LOGARITHMIC CORRECTIONS AT THE UPPER CRITICAL DIMENSION

Each "Predict" is a place to stop and write down your answer before reading on.

1. Premises and conventions

The order parameter φ has N real components φ_a, with φ² = Σ φ_a². Configurations carry the weight exp(−S), so temperature is absorbed in S and free energies are in units of k_B T:

S = ½ ∫_q [r₀ + ε(q)] |φ_q|² + (u/4!) ∫ d^dx (φ²)², with u > 0.

In d = 4 take ε(q) = q². The symbol ∫_q means ∫ d^dq/(2π)^d with a cutoff Λ. The parameter r₀ is smooth in temperature, t = (T − Tc)/Tc, and κ is an inverse length with κ ≪ Λ.

Three further premises are used.
(a) The theory is renormalisable: once the couplings at scale κ are known, their rates of change with ln κ depend on those couplings and no longer on Λ.
(b) The dimensionless coupling g, defined below, is small and positive at a starting scale κ₁.
(c) The limit is t → 0 at zero field.

2. One loop gives every rate

Expand around a uniform φ and integrate the Gaussian fluctuations. The potential per volume becomes

V = ½r₀φ² + uφ⁴/4! + ½ ∫_q tr ln[ε(q) + M],
M_ab = r₀δ_ab + (u/6)(φ²δ_ab + 2φ_aφ_b).

Predict: what are the eigenvalues of M?

Along φ there is one, m_L = r₀ + uφ²/2. Across φ there are N − 1, each m_T = r₀ + uφ²/6.

For one eigenvalue m, the function W(m) = ½ ∫_q ln(ε + m) has second derivative −½I(m), where I(m) = ∫_q 1/(ε + m)². Put m = κ². In d = 4 the solid angle is 2π², so

−κ dI/dκ = (1/8π²) ∫₀^∞ 4κ²q³ dq/(κ² + q²)³ = 1/(8π²) ≡ K.

Hence I = K ln(Λ/√m) + constant. Integrating twice,

W(m) = W(0) + mJ/2 − (K/4)m² ln(Λ/√m) + constant × m², with J = ∫_q 1/ε.

The term in J shifts r₀ to r = r₀ + (N+2)uJ/6, which vanishes at Tc to this order, so r = ct near Tc with c > 0. It also leaves a φ-independent term linear in r₀, which adds a smooth background to the heat capacity. The constant × m² terms change the starting couplings by a finite amount.

Now split ln(Λ/√m) = ln(Λ/κ) + ln(κ/√m). The second part is not large when κ² is chosen equal to the nonzero mass. The first multiplies

m_L² + (N−1)m_T² = N r² + (N+2) r u φ²/3 + (N+8)(uφ²/6)².   (1)

Predict: which running quantity does each of the three terms feed?

The φ² term changes r, the φ⁴ term changes u, and the constant term changes the free energy. Let l = κ/κ₁ and s = |ln l| = ln(κ₁/κ). Comparing −(K/4)s times (1) with ½rφ² + uφ⁴/4! − E, and using premise (a) to replace the initial couplings by those at κ, gives

du/ds = −(N+8)Ku²/6,
d ln r/ds = −(N+2)Ku/6,
dE/ds = NKr²/4.

Define g = Ku/2. Then

dg/ds = −(N+8)g²/3,   d ln r/ds = −(N+2)g/3.   (2)

The one-loop self-energy does not depend on momentum, so the rescaling of φ starts at order g².

3. Solve the flow

Predict: does g reach zero at a finite s?

Equation (2) gives d(1/g)/ds = (N+8)/3. With g₁ = g(κ₁),

g = g₁/X,   X = 1 + (N+8)g₁s/3.   (3)

So g vanishes as s → ∞, with

g(l) → 3/[(N+8)|ln l|].

The factor 3 belongs to the convention g = Ku/2, with K = 1/(8π²) in d = 4.

Insert (3) into the equation for r:

r(κ) = ct X^(−p),   p = (N+2)/(N+8).   (4)

Do higher loops change p? They add order g³ to dg/ds and order g² to d ln r/ds and to the field rescaling. Dividing the rates gives d ln r/d ln g = p + O(g). The correction integrates to ∫ O(g) dg/g, which is finite as g → 0. It changes amplitudes and leaves p alone. The field rescaling likewise tends to a constant. The g³ term gives 1/g = (N+8)s/3 + O(ln s), which keeps the leading form of g.

4. Susceptibility and correlation length, T > Tc

The minimum of V is at φ = 0, where every mass equals r. Choose κ² = r(κ), which removes the remaining logarithm. The inverse susceptibility is r and the propagator is 1/(r + q²), so up to constant factors χ = 1/κ² and ξ = 1/κ. Equation (4) becomes

κ² = ct X^(−p), with κ = κ₁e^(−s).   (5)

Predict: how is s related to ln t?

Take the logarithm and halve it: s = ½|ln t| + ½p ln X + constant. Since ln X/s → 0, s/|ln t| → ½. Therefore X is proportional to |ln t| at leading order, and

χ ~ t^(−1) |ln t|^((N+2)/(N+8)),
ξ ~ t^(−1/2) |ln t|^((N+2)/(2(N+8))).

5. Order parameter, T < Tc

Now r < 0. At zero field, ∂V/∂φ = 0 gives r + uM²/6 = 0, so

M² = 6|r|/u.

Here m_T = 0 and m_L = 2|r|. Choose κ² = 2|r|. The longitudinal logarithm vanishes, and the transverse contribution to the slope, proportional to m_T ln m_T, vanishes too. Again s/|ln|t|| → ½.

Predict: two logarithms now compete. Which wins?

|r| carries X^(−p), while 1/u carries X. Hence M² ~ |t| X^(1−p), and 1 − p = 6/(N+8):

M ~ |t|^(1/2) |ln|t||^(3/(N+8)).

The growth of 1/u wins because p < 1.

6. Heat capacity

Above Tc the singular free energy is −E. With dE/ds = NKr²/4 and (4),

E = (NK/4)c²t² F(s),   F(s) = ∫₀^s X^(−2p) ds′.

The exponent that matters is 1 − 2p = (4−N)/(N+8). For N ≠ 4,

F = 3 [X^(1−2p) − 1]/[(4−N)g₁].   (6)

The heat capacity is proportional to −∂²V/∂t² = ∂²E/∂t². Derivatives acting on t² give (NK/2)c²F. Derivatives acting on s(t) give terms in F′ and F″, which are smaller than F by at least one power of X when N < 4. Thus

C ~ |ln|t||^((4−N)/(N+8)) for N < 4.

For N = 4, F grows as ln X. For N > 4, F stays bounded.

Below Tc the potential at its minimum adds −(3/2)r²/u, which varies as t² X^(1−2p), the same power. With g₁ = Ku₁/2, the coefficients of X^(1−2p) in −∂²V/∂t² are

above: 3NKc²/[2(4−N)g₁],
below: 3NKc²/[2(4−N)g₁] + (3/2)Kc²/g₁ = 6Kc²/[(4−N)g₁].

Their ratio, above to below, is N/4.

7. The dipolar Ising magnet in three dimensions

LiHoF4 is the setting of a three-dimensional magnet with N = 1 and dipolar forces. Treat a model of this kind: moments point along ±z, and the sample is long along z, so a uniform field sees no demagnetisation. The magnetostatic energy of a wave of magnetisation along z is proportional to q_z²/q². Add this to the short-range term:

ε(q) = q² + w²q_z²/q², with w a constant inverse length.

Predict: if q⊥ is of order κ, how small must q_z be for ε to be of order κ²?

It must be of order κ²/w. For κ ≪ w this makes q_z ≪ q⊥, and the leading form is

ε = q⊥² + w²q_z²/q⊥².

The volume d²q⊥ dq_z then scales as κ⁴, as in the four-dimensional problem. Three dimensions are therefore the upper critical dimension here. Premise (a) is now made for this action. By the same counting, a logarithmically divergent self-energy term can multiply q⊥² but not the non-polynomial q_z²/q⊥², so w has no renormalisation beyond that of the field.

The vertex is unchanged, so (1) holds with N = 1. What remains is K. The q_z integral is

∫ dq_z/(A + Bq_z²)² = (π/2) A^(−3/2) B^(−1/2), with A = m + q⊥² and B = w²/q⊥²,

which gives

I(m) = (1/8πw) ∫ q⊥² dq⊥/(m + q⊥²)^(3/2).

With m = κ²,

−κ dI/dκ = (1/8πw) ∫₀^∞ 3κ²q⊥² dq⊥/(κ² + q⊥²)^(5/2) = 1/(8πw).

So K = 1/(8πw) replaces 1/(8π²). With g = Ku/2, equations (2) to (6) carry over. Setting N = 1,

χ ~ t^(−1)|ln t|^(1/3),   C ~ |ln|t||^(1/3),   M ~ |t|^(1/2)|ln|t||^(1/3).

The transverse correlation length obeys ξ ~ t^(−1/2)|ln t|^(1/6). Along z the length is wξ², because q_z scales as κ²/w.

8. Numerical illustration

For the model magnet take an assumed Tc = 2 K, an assumed starting length ξ₁ = 1/κ₁ = 2 nm and an assumed coupling g₁ = 0.1. Also assume c = κ₁². The numbers below are the model's, from the one-loop flow.

Equation (5) with N = 1 becomes

s − (1/6) ln(1 + 3g₁s) = ½ ln(1/t).

Predict: as t falls by a factor of 1000, does χ rise by more or less than that factor?

At t = 0.01, which is 0.0200 K above Tc:
s = 2.39, X = 1.72, ξ = 21.9 nm.

At t = 10⁻⁵, which is 2.00 × 10⁻⁵ K above Tc:
s = 5.93, X = 2.78, ξ = 750 nm.

Since χ is proportional to X^(1/3)/t, its ratio between the two temperatures is

(t₁/t₂)(X₂/X₁)^(1/3) = 1174.

The rise exceeds that of the pure power t^(−1) by 17.4 percent. A single power law drawn through the two points would have the exponent 1.023 in place of 1: the logarithm appears as a slightly larger apparent exponent.

The local exponent −d ln χ/d ln t is compared here with that single exponent and with the pure-power value 1, between the two temperatures t₂ and t₁, for N = 1, g₁ = 0.1 and c = κ₁². As t falls, the local exponent decreases from 1.030 to 1.018: it crosses the single exponent on the way and is still above 1 at t₂.

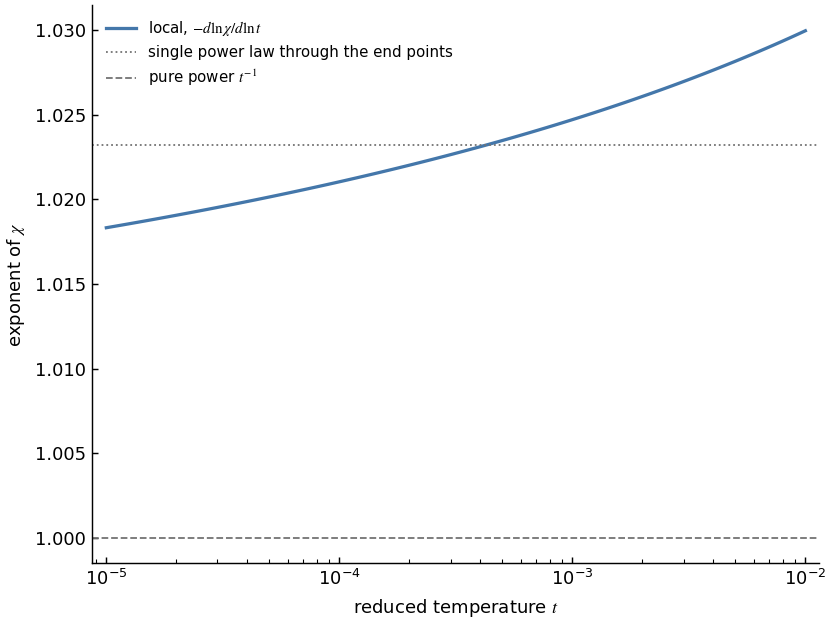

